# Residual pad thickness under a hard bonded ball

A hard Ag alloy ball pressed on a pure Al pad squeezes pad metal out from under itself. Model the ball as a rigid flat disc of radius $a$, and the pad as a thin plastic layer of yield stress $Y$ that sticks to ball and substrate. A force $F$ then thins the pad to

$$h_*=\frac{2\pi a^3Y}{3\sqrt3\,\left(F-\pi a^2Y\right)},\qquad F>\pi a^2Y, \tag{1}$$

provided the pad started thicker than this. Route 1 obtains (1) from a force balance on thickness-averaged stresses. Route 2 obtains it from a power balance, as an upper bound.

## 1. Model and conventions

Use cylindrical coordinates $r,\theta,z$. The substrate is at $z=0$ and the underside of the ball at $z=h$. The current pad thickness is $h$, the initial one $h_0$. Fields are axisymmetric, with $\sigma_{r\theta}=\sigma_{\theta z}=0$. Tensile stress is positive. An overbar denotes the average over $0\le z\le h$, and $dA=2\pi r\,dr$.

Premises:

- **P1, rigid tools.** Ball and substrate are rigid, flat and parallel. The radius $a$ is fixed. The load is a normal force, raised slowly from zero to $F$, with no vibration, inertia or body force.
- **P2, pad metal.** The pad is isotropic and rigid–perfectly plastic. It obeys the von Mises condition with constant $Y$. The strain rate is parallel to the stress deviator $s_{ij}$, so volume is conserved.
- **P3, sticking friction.** Both interfaces are at least as strong in shear as the pad. Metal that moves along a face does so by shear in a pad layer of vanishing thickness, against the shear yield stress $k$.
- **P4, free rim.** Metal that has passed $r=a$ carries no load. At each stage the loaded body is a cylinder of radius $a$ and height $h$ with a traction-free side.
- **P5, thin pad.** $h_0\ll a$.

The von Mises condition reads

$$\tfrac32 s_{ij}s_{ij}=D^2+\tfrac34(\sigma_{rr}-\sigma_{\theta\theta})^2+3\sigma_{rz}^2\le Y^2,\qquad D=\tfrac12(\sigma_{rr}+\sigma_{\theta\theta})-\sigma_{zz}, \tag{2}$$

with equality where the metal flows. A shear traction $\tau$ on any plane contributes $3\tau^2$ to the left side. Its largest allowed value, reached in pure shear, is

$$k=\frac{Y}{\sqrt3}.$$

The **limit load** $F_L(h)$ is the largest force that a pad of thickness $h$ can carry in equilibrium without violating (2). The pad thins until it can carry the applied force. The **residual thickness** $h_{\rm res}$ is therefore the largest $h\le h_0$ with $F_L(h)\ge F$. By P2 nothing springs back on unloading.

Two abbreviations:

$$F_0=\pi a^2Y,\qquad C=\frac{2\pi ka^3}{3}=\frac{2\pi a^3Y}{3\sqrt3}. \tag{3}$$

## 2. Route 1: force balance on a ring

**Step 1. Direction of the friction.** Let the ball descend at speed $V$. The volume displaced inside radius $r$ per unit time is $\pi r^2V$. It leaves through the area $2\pi rh$, so the mean radial velocity is

$$\bar v_r=\frac{Vr}{2h}.$$

The flow is outward. Take the metal to move outward along both faces at every $r>0$. By P3 each face then exerts an inward traction $k$ on the pad.

**Step 2. Radial equilibrium.** Cut out an element of height $h$ between $r$ and $r+dr$, with opening angle $d\theta$. The outward forces on it are:

- from the two curved sides, $h\,\dfrac{d(r\bar\sigma_{rr})}{dr}\,dr\,d\theta$;
- from the two flat sides, each turned by $d\theta/2$ from the central radius, $-h\,\bar\sigma_{\theta\theta}\,dr\,d\theta$;
- from top and bottom, $-2k\,r\,dr\,d\theta$.

Their sum vanishes:

$$h\,\frac{d(r\bar\sigma_{rr})}{dr}-h\,\bar\sigma_{\theta\theta}=2kr. \tag{4}$$

**Step 3. Closure.** Equation (4) holds two unknown stresses, and the force requires a third, $\bar\sigma_{zz}$. Close the system by applying the flow rule and the yield condition to the averages.

The mean radial and hoop strain rates, $d\bar v_r/dr$ and $\bar v_r/r$, both equal $V/2h$. The flow rule then gives $\bar\sigma_{rr}=\bar\sigma_{\theta\theta}$.

The shear stress is $+k$ at $z=0$ and $-k$ at $z=h$. By mirror symmetry it is odd about the mid-plane, so $\bar\sigma_{rz}=0$.

Condition (2) for the averages reduces to $\bar D^2=Y^2$. The axial strain rate is negative, so $s_{zz}=-2D/3$ is negative and $\bar D=+Y$. With the axial pressure $p(r)=-\bar\sigma_{zz}$,

$$\bar\sigma_{rr}=\bar\sigma_{\theta\theta}=Y-p. \tag{5}$$

**Step 4. Pressure distribution.** Insert (5) in (4). The undifferentiated terms cancel:

$$\frac{dp}{dr}=-\frac{2k}{h}.$$

The free rim requires $\bar\sigma_{rr}(a)=0$, that is $p(a)=Y$. Hence

$$p(r)=Y+\frac{2k}{h}\,(a-r). \tag{6}$$

The pressure rises linearly from the rim to the axis. The rise is the radial compression needed to push the metal outward against the friction on both faces.

**Step 5. Total force.** The rim carries no shear, so each horizontal section of the pad transmits the same force. That force equals its own thickness average, $\int p\,dA$. Call it $F_*(h)$:

$$F_*(h)=\pi a^2Y+\frac{4\pi k}{h}\int_0^a(a-r)\,r\,dr=\pi a^2Y+\frac{4\pi k}{h}\,\frac{a^3}{6}.$$

With (3),

$$F_*(h)=F_0+\frac{C}{h}. \tag{7}$$

**Step 6. Stopping.** This route identifies $F_*$ with the limit load. $F_*$ grows without bound as $h$ decreases, so a fixed force $F>F_0$ drives the flow until $F_*(h)=F$. Then

$$h_*=\frac{C}{F-F_0}=\frac{2\pi a^3Y}{3\sqrt3\,(F-\pi a^2Y)},$$

which is (1).

## 3. Route 2: power balance

This route solves for no stress. It compares the power of the load with the power that a chosen flow can dissipate.

**Step 1. Virtual power.** Take any stress field in equilibrium with $F$ and with a free rim. Take any volume-conserving trial velocity with $v_z=0$ at $z=0$ and $v_z=-V$ at $z=h$, and with strain rate $\dot\varepsilon_{ij}$. The divergence theorem gives

$$FV=\int\sigma_{ij}\dot\varepsilon_{ij}\,d\Omega+\sum_{\rm faces}\int\tau\,v_r\,dA. \tag{8}$$

Here $\Omega$ is the pad volume and $\tau$ is the inward traction that a face exerts on the pad.

**Step 2. Bound each term.** The strain rate is traceless, so the hydrostatic stress does no work. The Cauchy–Schwarz inequality and (2) give

$$\sigma_{ij}\dot\varepsilon_{ij}=s_{ij}\dot\varepsilon_{ij}\le Y\dot\varepsilon_{\rm eq},\qquad \dot\varepsilon_{\rm eq}=\sqrt{\tfrac23\,\dot\varepsilon_{ij}\dot\varepsilon_{ij}}.$$

On the faces $|\tau|\le k$. Every force that the pad can carry satisfies (8) with these bounds, and so does the largest one:

$$F_LV\le Y\int\dot\varepsilon_{\rm eq}\,d\Omega+k\sum_{\rm faces}\int|v_r|\,dA. \tag{9}$$

This is the upper-bound theorem of limit analysis for the present body.

**Step 3. Trial flow.** Let horizontal planes stay plane and vertical lines stay vertical: $v_z=-Vz/h$ and $v_r=u(r)$. Volume conservation requires

$$\frac1r\frac{d(ru)}{dr}=\frac Vh.$$

The solution that is finite on the axis is $u=Vr/2h$. The strain rates are

$$\dot\varepsilon_{rr}=\dot\varepsilon_{\theta\theta}=\frac{V}{2h},\qquad \dot\varepsilon_{zz}=-\frac Vh,\qquad \dot\varepsilon_{rz}=0,$$

so that

$$\dot\varepsilon_{\rm eq}=\frac Vh\sqrt{\tfrac23\left(\tfrac14+\tfrac14+1\right)}=\frac Vh.$$

**Step 4. Power in the volume.** The equivalent strain rate is uniform:

$$P_{\rm vol}=Y\,\frac Vh\,\pi a^2h=F_0V.$$

**Step 5. Power at the faces.** The tools have no radial velocity. The velocity therefore jumps by $u(r)$ across the shear layer of P3, at the top and at the bottom. One face dissipates

$$k\int_0^a\frac{Vr}{2h}\,2\pi r\,dr=\frac{\pi ka^3V}{3h}. \tag{10}$$

The two together dissipate $P_{\rm faces}=CV/h$.

**Step 6. Stopping.** Insert both powers in (9) and cancel $V$:

$$F_L(h)\le F_0+\frac Ch. \tag{11}$$

Let $F>F_0$. At any thickness above $C/(F-F_0)$ the right side of (11) is less than $F$, so the pad cannot rest there. Hence

$$h_{\rm res}\le\frac{C}{F-F_0}=\frac{2\pi a^3Y}{3\sqrt3\,(F-\pi a^2Y)}.$$

Taking the power of the trial flow as the power of the actual flow turns the inequality into (1).

## 4. Consequences of the formula

Write $p_m=F/\pi a^2$ for the mean pressure. Then (1) becomes

$$\frac{h_*}{a}=\frac{2}{3\sqrt3}\,\frac{1}{p_m/Y-1}. \tag{12}$$

A thin residual layer requires $p_m\gg Y$. For $h_*\le a/10$ the mean pressure must be at least 4.85 times $Y$.

The initial thickness is absent from (1). It enters through the condition $h_*<h_0$, or

$$F>F_{\rm on}=F_0+\frac{C}{h_0}. \tag{13}$$

With (7) as the limit load, a smaller force leaves the pad at $h_0$.

At $h=h_*$, equations (6) and (12) give the pressure on the axis, $p(0)=3p_m-2Y$.

Logarithmic differentiation of (1), with the other two variables fixed each time, gives

$$\frac{\partial\ln h_*}{\partial\ln Y}=-\frac{\partial\ln h_*}{\partial\ln F}=\frac{F}{F-F_0},\qquad \frac{\partial\ln h_*}{\partial\ln a}=\frac{3F-F_0}{F-F_0}.$$

For $F\gg F_0$ the thickness therefore scales as $a^3Y/F$.

## 5. What each route assumes

Both routes use P1, P2 and P4. They differ as follows.

| | Route 1 | Route 2 |
|---|---|---|
| Field constructed | averaged stress | trial velocity |
| Equilibrium | radial, averaged over the thickness | through virtual power |
| Yield condition | equality for the averages | inequality at each point |
| Face traction | set to $k$ at every radius | bounded by $k$ |
| Thinness | premise for using averages | not used in the bound |
| Output | force and pressure profile | upper bound on force and thickness |

### Route 1

The route adds two premises to the model.

- The traction has its full value $k$ from the axis to the rim. No zone of metal rests against a face.
- The flow rule and the yield condition, both nonlinear, hold for thickness averages.

The second premise cannot be carried over to each point. At a face $|\sigma_{rz}|=k$, and (2) then forces $D=0$, whereas (5) sets $\bar D=Y$. The stresses of route 1 are thus not shown to satisfy (2) throughout the pad. The profile (6) is a result of the closure.

### Route 2

The inequality (11) needs equilibrium, the yield condition, a free rim and an admissible trial flow. It holds for any ratio $h/a$. It also holds for weaker interfaces, since $|\tau|\le k$ remains true for them.

The equality (1) needs more. The interfaces must have the strength stated in P3. The trial flow, with uniform compression inside and all shear placed at the faces, must dissipate as little as the actual flow. The route gives no pressure profile.

### Why the two agree

Take any equilibrium field with a free rim. Let $\tau(r)$ be the mean of the inward tractions on its two faces. Then (4) holds with $\tau$ in place of $k$. Multiply it by $r$ and integrate by parts. The boundary term vanishes, leaving

$$-h\int_0^a(\bar\sigma_{rr}+\bar\sigma_{\theta\theta})\,r\,dr=2\int_0^a\tau r^2\,dr.$$

Combine this with $F=-\int\bar\sigma_{zz}\,dA$ and the definition of $D$:

$$F=\int\bar D\,dA+\frac{2\pi}{h}\int_0^a\tau r^2\,dr. \tag{14}$$

By (2), $\bar D\le Y$ and $\tau\le k$. Route 1 sets both quantities to their maxima. Route 2 bounds both by the same maxima. Either way (14) gives $F_0+C/h$. The agreement therefore does not measure the error of (1); that takes a lower bound.

### The error of (1) within the model

A stress field that is in equilibrium and satisfies (2) at each point carries a force no larger than $F_L$, by the definition of $F_L$. To build one, set

$$\eta=\frac{2z}{h}-1,\qquad \delta=\frac{h}{2\sqrt3},\qquad \phi(r)=\min\left(\frac r\delta,\;1,\;\frac{a-r}{\delta}\right),\qquad g=\frac1r\frac{d(r\phi)}{dr}.$$

P5 ensures $\delta<a/2$. Choose

$$\sigma_{rz}=-k\phi\eta,\qquad \sigma_{rr}=\sigma_{\theta\theta}=-\frac{2k}{h}\int_r^a\phi\,dr',\qquad \sigma_{zz}=\sigma_{rr}-\frac{khg}{4}\,(1-\eta^2).$$

*Equilibrium.* With equal radial and hoop stresses the two equations are

$$\frac{\partial\sigma_{rr}}{\partial r}+\frac{\partial\sigma_{rz}}{\partial z}=0,\qquad \frac{\partial\sigma_{zz}}{\partial z}+\frac1r\frac{\partial(r\sigma_{rz})}{\partial r}=0.$$

The terms of the first are $\pm2k\phi/h$ and those of the second $\pm kg\eta$, so both hold. The tractions $\sigma_{rr}$ and $\sigma_{rz}$ are continuous at the kinks of $\phi$ and vanish at the rim. The shear on the faces is at most $k$, which P3 allows.

*Yield.* In the three zones $g$ equals $2/\delta$, $1/r$ and $(a-2r)/r\delta$. In each of them $|g|\le2/\delta$, so $|D|\le Y(1-\eta^2)$. Since $\phi\le1$,

$$D^2+3\sigma_{rz}^2\le Y^2\left[(1-\eta^2)^2+\eta^2\right]=Y^2\left[1-\eta^2(1-\eta^2)\right]\le Y^2.$$

*Force.* On the faces $\sigma_{zz}=\sigma_{rr}$. Integration by parts gives

$$-\int\sigma_{rr}\,dA=\frac{2\pi k}{h}\int_0^a\phi\,r^2\,dr=\frac Ch-\frac{F_0}{6}+\frac{\pi k\delta^2(2a-\delta)}{3h}.$$

The last term is positive. Together with (11),

$$\frac Ch-\frac{F_0}{6}\le F_L(h)\le\frac Ch+F_0.$$

A pad of thickness $h_-=C/(F+F_0/6)$ can therefore carry $F$. For $F>F_{\rm on}$,

$$h_-\le h_{\rm res}\le h_*,\qquad \frac{h_*}{h_-}=1+\frac{7\sqrt3}{4}\,\frac{h_*}{a}. \tag{15}$$

Under P1 to P4 the relative error of (1) is at most of first order in $h_*/a$. It vanishes in the thin limit, which is the role of P5.

### Shared premise: the free rim

Let the pad metal outside the ball press on the rim with a uniform pressure $q$.

- In route 1 the boundary condition becomes $p(a)=Y+q$. The whole profile (6) rises by $q$.
- In route 2 the load supplies the extra power $q\cdot2\pi ah\cdot u(a)=\pi a^2qV$.

Both give

$$h_*(q)=\frac{C}{F-\pi a^2(Y+q)},\qquad F>\pi a^2(Y+q). \tag{16}$$

A confining rim leaves a thicker layer. The statement that (1) is an upper bound thus rests on $q=0$.

### Shared premise: the rigid ball

Model the bonded ball as a von Mises cylinder of radius $a$, height $H$ and yield stress $Y_b>Y$, with a free side, under a rigid flat tool. Apply the trial flow of route 2 to the ball, with the pad at rest.

The volume dissipates $\pi a^2Y_bV$. Each face dissipates the amount (10) with $H$ in place of $h$. The shear stress is $Y_b/\sqrt3$ at the tool and $k$ at the pad, where the jump is placed in pad metal. With $\beta=a/(3\sqrt3H)$, the ball cannot carry the load unless $p_m\le Y_b+\beta(Y_b+Y)$, that is

$$Y_b\ge Y_{b,\min}=\frac{p_m-\beta Y}{1+\beta}. \tag{17}$$

Since it comes from an upper bound, (17) is a necessary condition for P1. It is not shown to be sufficient.

## 6. A model bond

Take a contact radius of 20 µm and an initial pad thickness of 2 µm. For the Al pad assume a yield stress of 40 MPa. For the Ag alloy ball assume a height of 10 µm. The results below belong to this model.

Equations (3) and (13) give $F_0=$ 50.3 mN and $F_{\rm on}=$ 244 mN. The three forces in the table exceed $F_{\rm on}$. The columns follow from (1), (15) and (17).

| $F$ (mN) | $p_m$ (MPa) | $h_*$ (µm) | $h_-$ (µm) | $Y_{b,\min}$ (MPa) |
|---|---|---|---|---|
| 300 | 239 | 1.55 | 1.25 | 161 |
| 400 | 318 | 1.11 | 0.948 | 219 |
| 600 | 477 | 0.704 | 0.636 | 334 |

In each row $Y_{b,\min}$ exceeds three times $Y$. The inequality $Y_b>Y$ is therefore not enough to secure P1.

At 400 mN, formula (1) leaves 55 % of the initial thickness. An assumed rim pressure of 40 MPa raises the thickness from 1.11 µm to 1.29 µm, by (16).

The bounds (15) and the rim correction (16) are plotted against the force for $a=$ 20 µm and $Y=$ 40 MPa, with each curve cut off at $h_0=$ 2 µm. With a free rim the residual thickness lies between $h_-$ and $h_*$, which close in as the pad thins: their ratio falls from 1.23 at 300 mN to 1.11 at 600 mN. The rim pressure $q=$ 40 MPa shifts the whole curve of $h_*$ to higher force by $\pi a^2q=$ 50.3 mN, so it changes the thickness most near the onset of thinning.

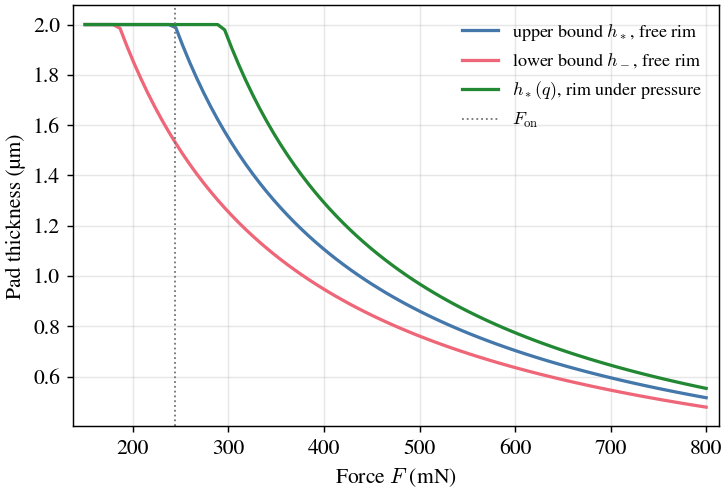

At the same force with a free rim, route 1 gives $p(0)=$ 875 MPa. By (5) the hydrostatic pressure on the axis is $p(0)-2Y/3=$ 848 MPa. The bulk modulus of a cubic crystal is $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values for Al, $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke), give $K=$ 75.9 GPa. In linear elasticity the volume compression on the axis, which P2 sets to zero, is then 0.011, against a plastic thickness strain $\ln(h_0/h_*)=$ 0.59.